\section*{Premises and notation}

I take a closed ring waveguide whose cross-section and bend radius are the same all the way round. I fix a reference circle of radius $R$ in the guide, with circumference $L=2\pi R$, and measure the arc length $s$ along it. The guide is linear and lossless. I follow one transverse mode family travelling in one direction, without coupling to a bus waveguide, to the counter-propagating wave or to another family.

With the transverse field components written in the local frame that turns with the guide, the field is
\begin{equation}
\mathbf{E}(s,\mathbf{r}_\perp,t)=\mathbf{F}(\mathbf{r}_\perp)\,e^{i[\beta(\omega)s-\omega t]} .
\label{eq:field}
\end{equation}
Here $\omega>0$ is the angular frequency and $\beta(\omega)$ is the phase advance per unit arc length on the reference circle. It belongs to the bent guide, so the effect of the bend is contained in $\beta$.

I assume that $\beta$ is twice continuously differentiable and that $\beta'(\omega)>0$ on a frequency interval containing all the modes I use. A prime on $\beta$ means a derivative with respect to $\omega$. The group velocity, group index and group-velocity dispersion are
\begin{equation}
v_g(\omega)=\frac{1}{\beta'(\omega)},\qquad
n_g(\omega)=\frac{c}{v_g(\omega)},\qquad
\beta_2(\omega)=\beta''(\omega).
\label{eq:defs}
\end{equation}
Where I write $v_g$, $n_g$ or $\beta_2$ without an argument, I mean the value at a reference resonance $\omega_0$. I call the dispersion normal for $\beta_2>0$ and anomalous for $\beta_2<0$.

\section*{Resonance condition}

The points $s$ and $s+L$ are the same place in the ring, and the local frame returns to itself after one turn. The field (\ref{eq:field}) must therefore have the same value at both, which requires $e^{i\beta L}=1$. For forward propagation this gives
\begin{equation}
\beta(\omega_m)\,L=2\pi m,\qquad m=1,2,3,\dots
\label{eq:res}
\end{equation}
I let the reference resonance have the integer $m_0$ and count the others from it by $\mu=m-m_0$. Subtracting the condition for $m_0$ from that for $m$ leaves
\begin{equation}
\beta(\omega_\mu)-\beta(\omega_0)=\frac{2\pi\mu}{L}.
\label{eq:rel}
\end{equation}
From here on the subscript of $\omega$ is the relative number $\mu$. The resonances are equally spaced in $\beta$ by $2\pi/L$. Their spacing in frequency follows from the slope of $\beta(\omega)$, and its drift from the curvature.

\section*{From integers to a smooth function}

To use derivatives I need $\omega$ as a function of a continuous $\mu$. The left side of (\ref{eq:rel}), as a function of frequency, is twice continuously differentiable with positive slope. By the inverse function theorem, (\ref{eq:rel}) then defines a twice continuously differentiable function $\omega(\mu)$ for real $\mu$, and its values at integer $\mu$ are the resonances. I define
\begin{equation}
D_1=\left.\frac{d\omega}{d\mu}\right|_{\mu=0},\qquad
D_2=\left.\frac{d^2\omega}{d\mu^2}\right|_{\mu=0}.
\label{eq:Ddef}
\end{equation}
Both are angular frequencies. Division by $2\pi$ turns them into ordinary frequencies. With this convention the second-order term of the Taylor expansion of $\omega(\mu)$ is $D_2\mu^2/2$.

\section*{First derivative: the free spectral range}

I differentiate (\ref{eq:rel}) once with respect to $\mu$, using the chain rule:
\begin{equation}
\beta'(\omega)\,\frac{d\omega}{d\mu}=\frac{2\pi}{L}.
\label{eq:first}
\end{equation}
Since $\beta'=1/v_g$, this gives at every $\mu$
\begin{equation}
\frac{d\omega}{d\mu}=\frac{2\pi v_g(\omega)}{L},
\qquad\text{and at }\mu=0\qquad
D_1=\frac{2\pi v_g}{L}=\frac{v_g}{R}.
\label{eq:D1}
\end{equation}
So $D_1/2\pi=v_g/L$ is the inverse of the time $L/v_g$ that a pulse centred at $\omega_0$ needs for one round trip at the group velocity.

The group index enters here, and not the phase index $n$ defined by $\beta=n\omega/c$. Differentiating that definition gives
\begin{equation}
n_g=c\,\beta'=n+\omega\frac{dn}{d\omega},
\label{eq:ng}
\end{equation}
and the second term contributes because neighbouring resonances lie at different frequencies.

\section*{Second derivative: the drift}

I differentiate (\ref{eq:first}) again. Its right side is constant, and the product rule on the left gives
\begin{equation}
\beta''(\omega)\left(\frac{d\omega}{d\mu}\right)^2+\beta'(\omega)\,\frac{d^2\omega}{d\mu^2}=0.
\label{eq:second}
\end{equation}
At $\mu=0$ I insert $\beta''=\beta_2$, $\beta'=1/v_g$ and $d\omega/d\mu=D_1$, and solve for the second derivative:
\begin{equation}
D_2=-v_g\,\beta_2\,D_1^2 .
\label{eq:D2}
\end{equation}
The factor $v_g D_1^2$ is positive, so the sign of $D_2$ is opposite to that of $\beta_2$. With normal dispersion the resonances move closer together towards higher frequency, and with anomalous dispersion they move apart.

I can reach the same result through the group velocity. The local spacing in (\ref{eq:D1}) depends on frequency through $v_g(\omega)$, whose slope is
\begin{equation}
\frac{dv_g}{d\omega}=\frac{d}{d\omega}\frac{1}{\beta'}=-\frac{\beta''}{\beta'^2}=-v_g^2\beta_2 .
\label{eq:dvg}
\end{equation}
Frequency changes with mode number at the rate $D_1$. The chain rule therefore gives
\begin{equation}
D_2=\frac{2\pi}{L}\,\frac{dv_g}{d\omega}\,D_1
=-\frac{2\pi v_g}{L}\,v_g\beta_2D_1=-v_g\beta_2D_1^2 .
\end{equation}
One factor $D_1$ is the spacing itself, and the other is the frequency step over which the group velocity changes.

Inserting (\ref{eq:D1}) shows how the two quantities scale with the size of the ring:
\begin{equation}
D_1=\frac{v_g}{R},\qquad D_2=-\frac{v_g^3\beta_2}{R^2}.
\label{eq:scale}
\end{equation}
At fixed $v_g$ and $\beta_2$, halving the radius doubles the spacing and makes its drift per mode four times as large.

\section*{What neighbouring resonances show}

$D_1$ and $D_2$ are derivatives, whereas a spectrum contains differences. I call the spacings just above and just below the reference resonance
\begin{equation}
S_+=\omega_1-\omega_0,\qquad S_-=\omega_0-\omega_{-1}.
\label{eq:spacings}
\end{equation}
Taylor's theorem with integral remainder, applied on both sides of $\mu=0$, gives
\begin{equation}
\omega_{\pm1}=\omega_0\pm D_1+\int_0^1(1-u)\,\omega''(\pm u)\,du ,
\end{equation}
where $\omega''$ is the second derivative with respect to mode number. I add the two lines and subtract $2\omega_0$:
\begin{equation}
S_+-S_-=\int_0^1(1-u)\left[\omega''(u)+\omega''(-u)\right]du .
\label{eq:avg}
\end{equation}
The weight $1-u$ is non-negative and integrates to $1/2$ on each side, so the total weight is 1. The change from one spacing to the next is thus a weighted average of $\omega''$ over $-1\le\mu\le1$. It differs from $D_2$ by no more than the largest deviation of $\omega''$ from $D_2$ on that interval.

If $\omega''$ equals $D_2$ throughout the range of modes considered, integrating twice gives
\begin{equation}
\omega_\mu=\omega_0+D_1\mu+\tfrac12D_2\mu^2,
\qquad
\omega_{\mu+1}-\omega_\mu=D_1+D_2\left(\mu+\tfrac12\right).
\label{eq:parab}
\end{equation}
Each spacing then exceeds the one before it by $D_2$. The first spacing above $\omega_0$ is $D_1+D_2/2$, because it samples the local spacing midway between $\mu=0$ and $\mu=1$.

\section*{A dispersion that can be solved in closed form}

To see how far $S_+-S_-$ departs from $D_2$ in a definite case, I let $\beta$ be quadratic in frequency:
\begin{equation}
\beta(\omega)=\beta(\omega_0)+\frac{\omega-\omega_0}{v_g}+\frac{\beta_2}{2}(\omega-\omega_0)^2 .
\label{eq:quad}
\end{equation}
I measure the offset in units of $D_1$ through $x=(\omega-\omega_0)/D_1$, and define the number
\begin{equation}
\varepsilon=v_g\beta_2D_1=-\frac{D_2}{D_1}.
\label{eq:eps}
\end{equation}
Inserting (\ref{eq:quad}) into (\ref{eq:rel}) and multiplying by $v_g/D_1$ gives
\begin{equation}
x+\frac{\varepsilon}{2}x^2=\mu .
\label{eq:xeq}
\end{equation}
For $\varepsilon\neq0$ this quadratic equation has two roots. On the root
\begin{equation}
x_\mu=\frac{\sqrt{1+2\varepsilon\mu}-1}{\varepsilon}
\label{eq:xroot}
\end{equation}
the slope is $\beta'=(1+\varepsilon x_\mu)/v_g=\sqrt{1+2\varepsilon\mu}/v_g$. It is positive for $1+2\varepsilon\mu>0$, as the premises demand. The other root has the opposite sign of the square root, hence a negative slope, and I discard it.

For $0<|\varepsilon|<1/2$ both neighbours of the reference resonance exist, and their spacings differ by
\begin{equation}
S_+-S_-=\frac{D_1}{\varepsilon}\left[\sqrt{1+2\varepsilon}+\sqrt{1-2\varepsilon}-2\right].
\label{eq:closed}
\end{equation}
The odd powers cancel in the expansion of the bracket, which starts as $-\varepsilon^2-\tfrac54\varepsilon^4$. With $D_2=-\varepsilon D_1$ this becomes
\begin{equation}
S_+-S_-=D_2\left[1+\tfrac54\varepsilon^2+O(\varepsilon^4)\right].
\label{eq:corr}
\end{equation}
In this model the relative difference between the finite change of spacing and $D_2$ is of second order in $D_2/D_1$.

\section*{The same spectrum on a wavelength axis}

The vacuum wavelength of a resonance is $\lambda=2\pi c/\omega$. Its first derivative with respect to mode number, taken at the reference resonance of wavelength $\lambda_0$, is
\begin{equation}
\left.\frac{d\lambda}{d\mu}\right|_0=-\lambda_0\frac{D_1}{\omega_0}=-\frac{\lambda_0^2}{n_gL}.
\label{eq:lam1}
\end{equation}
The last form follows from $D_1=2\pi c/(n_gL)$ and $\omega_0=2\pi c/\lambda_0$. Differentiating $2\pi c/\omega$ twice gives
\begin{equation}
\left.\frac{d^2\lambda}{d\mu^2}\right|_0
=\lambda_0\left[2\left(\frac{D_1}{\omega_0}\right)^2-\frac{D_2}{\omega_0}\right]
=\lambda_0\left(\frac{D_1}{\omega_0}\right)^2\left(2+v_g\beta_2\omega_0\right).
\label{eq:lam2}
\end{equation}
The term with the 2 remains when $\beta_2=0$. It comes from the reciprocal relation between wavelength and frequency. A drift of the spacing in wavelength is therefore no direct measure of $\beta_2$, and I convert resonance positions to frequency before reading off $D_2$.

\section*{Illustration: a silicon strip ring}

I take a silicon strip ring of radius 10 $\mu$m with group index 4.2 at the reference resonance. For the dispersion I use the quadratic model (\ref{eq:quad}) with an assumed $\beta_2$ of −1 ps$^2$/m, which is anomalous. I place the reference resonance at an assumed vacuum wavelength of 1550 nm. The drift values below belong to this model ring.

The circumference is 62.8 $\mu$m. Equation (\ref{eq:D1}) gives a free spectral range of
\[
\frac{D_1}{2\pi}=\frac{c}{n_gL}=\text{1.136 THz},
\]
and equation (\ref{eq:D2}) gives a drift per mode number of
\[
\frac{D_2}{2\pi}=-\frac{v_g\beta_2D_1^2}{2\pi}=\text{578.8 MHz}.
\]
The drift is positive, so the spacing grows towards higher frequency, by one part in 1960 per mode.

As a check I solve (\ref{eq:xeq}) numerically for $\mu=1$ and $\mu=-1$. The spacing above the reference resonance is 1136.324 GHz and the spacing below it is 1135.745 GHz. Their difference, calculated before rounding, is 578.8 MHz, in agreement with $D_2/2\pi$.

Anomalous and normal dispersion of equal size, $\beta_2=\mp$1 ps$^2$/m, shift the resonances in opposite directions from the evenly spaced frequencies $\omega_0+D_1\mu$. The figure shows this shift from the root (\ref{eq:xroot}), as a function of continuous $\mu$, with the radius held at 10 $\mu$m and the group index at 4.2. On both sides of the reference resonance the shift is upwards for anomalous and downwards for normal dispersion, and it grows nearly as $\mu^2$.

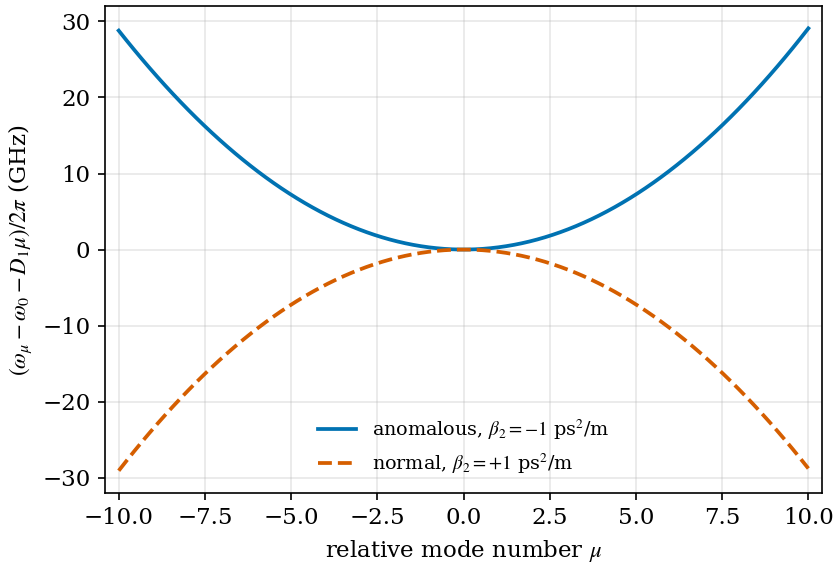

On the wavelength axis, (\ref{eq:lam1}) gives a spacing of 9.10 nm. By (\ref{eq:lam2}) this spacing grows towards longer wavelength by 102 pm per mode. The reciprocal relation contributes 107 pm to this drift and the dispersion −4.64 pm. In this ring the dispersive part is less than a tenth of the reciprocal part in size and has the opposite sign, so the wavelength spacing grows towards longer wavelength while the frequency spacing grows towards higher frequency.